Moving a forbidden pitch: how four changes act on a dipole image

Question

A dry exposure uses a wavelength λ = 193 nm and NA = 0.75. A dipole is set for a design pitch p₀ = 160 nm, but the mask also carries lines at p = 320 nm, twice the design pitch. How does the defocus at which the fundamental of this image vanishes respond when one of these is changed?

A. the test pitch, to 480 nm or to 240 nm
B. the design pitch, to 180 nm, with the poles moved to suit
C. the medium above the wafer, from air to a model fluid of assumed index 1.4
D. the NA, to 0.85, with the poles held at the same angle

Premises

Pitches and angles are those at the wafer. A wave is labelled by q = n sin θ, where n is the index of the medium and θ the angle to the axis. The poles are two equal, mutually incoherent points at q = ±s, with s = λ/(2p₀). The mask is thin, with equal opaque lines and clear spaces, so its even orders other than the zeroth vanish. The electric field lies along the lines, so amplitudes add as scalars. Defocus z, measured in the medium, is the sole aberration.

The result

Let g = λ/p. The pole at +s sends the zeroth order to q = s and the first to q = s − g. The order on the other side goes to s + g. If s and |s − g| are below NA while s + g is above it, the first two pass and the third is blocked. The fundamental needs two orders whose numbers differ by one. As the even orders beyond the zeroth are absent, the zeroth and first are the one pair left.

Over a distance z a wave gains the phase 2πz√(n² − q²)/λ. The first order therefore leads the zeroth by

φ = 2πzΔ/λ, Δ = √(n² − (s − g)²) − √(n² − s²).

With real amplitudes A₀ and A₁, one pole gives the fringe 2A₀A₁ cos(2πx/p − φ). The mirror pole gives the same fringe with +φ. Their mean is 2A₀A₁ cos φ cos(2πx/p), so relative to focus the fundamental is

V = cos φ, with its first null at z₀ = λ/(4Δ).

At p = p₀, g = 2s and Δ = 0. For p > p₀, Δ is positive and peaks where s − g = 0, which is p = 2p₀. There

z₀ = λ[n + √(n² − s²)]/(4s²).

To second order in the angles, Δ ≈ g(2s − g)/(2n). In air at p = 2p₀ this gives V ≈ cos(πs²z/λ) and z₀ ≈ λ/(2s²). The estimates below use this short form, and the calculations use the full Δ.

Starting point

Here s = 0.603, and s + g = 1.21 lies outside the pupil. The null is at z₀ = 238 nm; the short form would give 265 nm. At z = 100 nm, V = 0.791.

A. Change the test pitch

Reasoning: the starting pitch sits at the peak of Δ, so a move either way lowers the phase and pushes the null outward. At 480 nm, g = 2s/3; at 240 nm, g = 4s/3. Both give g(2s − g) = 8s²/9, so z₀ should grow by a factor of about 9/8.

Calculation: |s − g| is the same for both pitches, so the full Δ agrees too. The null moves to 265 nm, a factor of 1.11, and V at 100 nm rises to 0.830.

B. Change the design pitch

Reasoning: a larger p₀ brings the poles nearer the axis. The tilt becomes 8/9 of its old value s, while g stays equal to the old s. Then g(2s − g) falls to 7/9 of its old value, and z₀ should grow by about 9/7.

Calculation: z₀ = 314 nm, a factor of 1.32, and V at 100 nm is 0.878. The peak of Δ has moved to a pitch of 360 nm.

C. Change the medium

Reasoning: the mask and poles fix every q, so the same orders pass. In the fluid the zeroth order travels closer to the axis while the first stays on it, and the null moves outward. The short form gives a factor n. The full factor is larger, because √(n² − s²) exceeds n√(1 − s²) when n > 1.

Calculation: z₀ = 353 nm, a factor of 1.48, and V at 100 nm is 0.903.

D. Change the NA

Reasoning: NA does not appear in Δ. It acts by choosing which orders pass. The zeroth and first orders already pass, and the order at s + g = 1.21 is still blocked at NA = 0.85. The predicted effect is zero.

Calculation: z₀ stays at 238 nm and V at 100 nm stays at 0.791.

Answer

Changes A, B and C each move the null outward and raise the fundamental at 100 nm defocus. Of these, C has the largest effect and A the smallest. Change D leaves both values as they were.

Each curve has its minimum at twice its design pitch, where the null lies closest to focus. The curves show z₀ against the test pitch p at λ = 193 nm, for design pitches of 160 nm and 180 nm in air and for 160 nm in the fluid of index 1.4. Change A moves along the lowest curve, away from its minimum, while B and C step up from that curve to the other two on the vertical line at p = 320 nm.

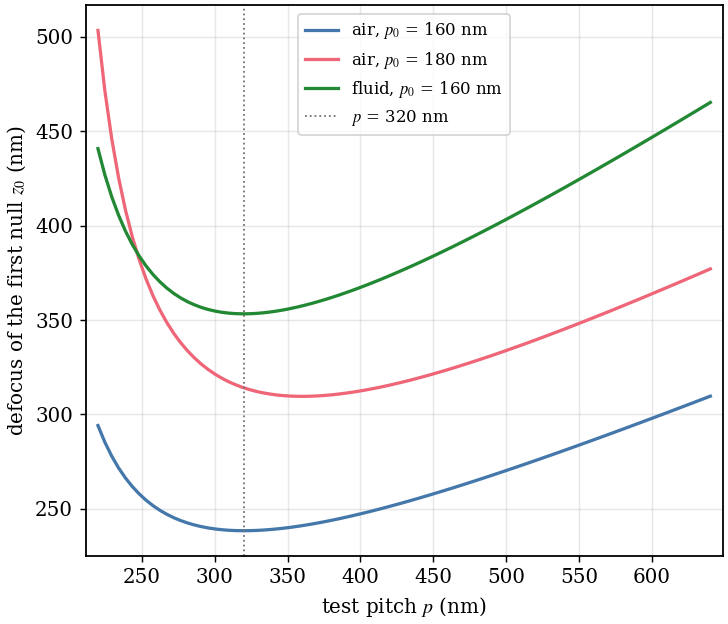

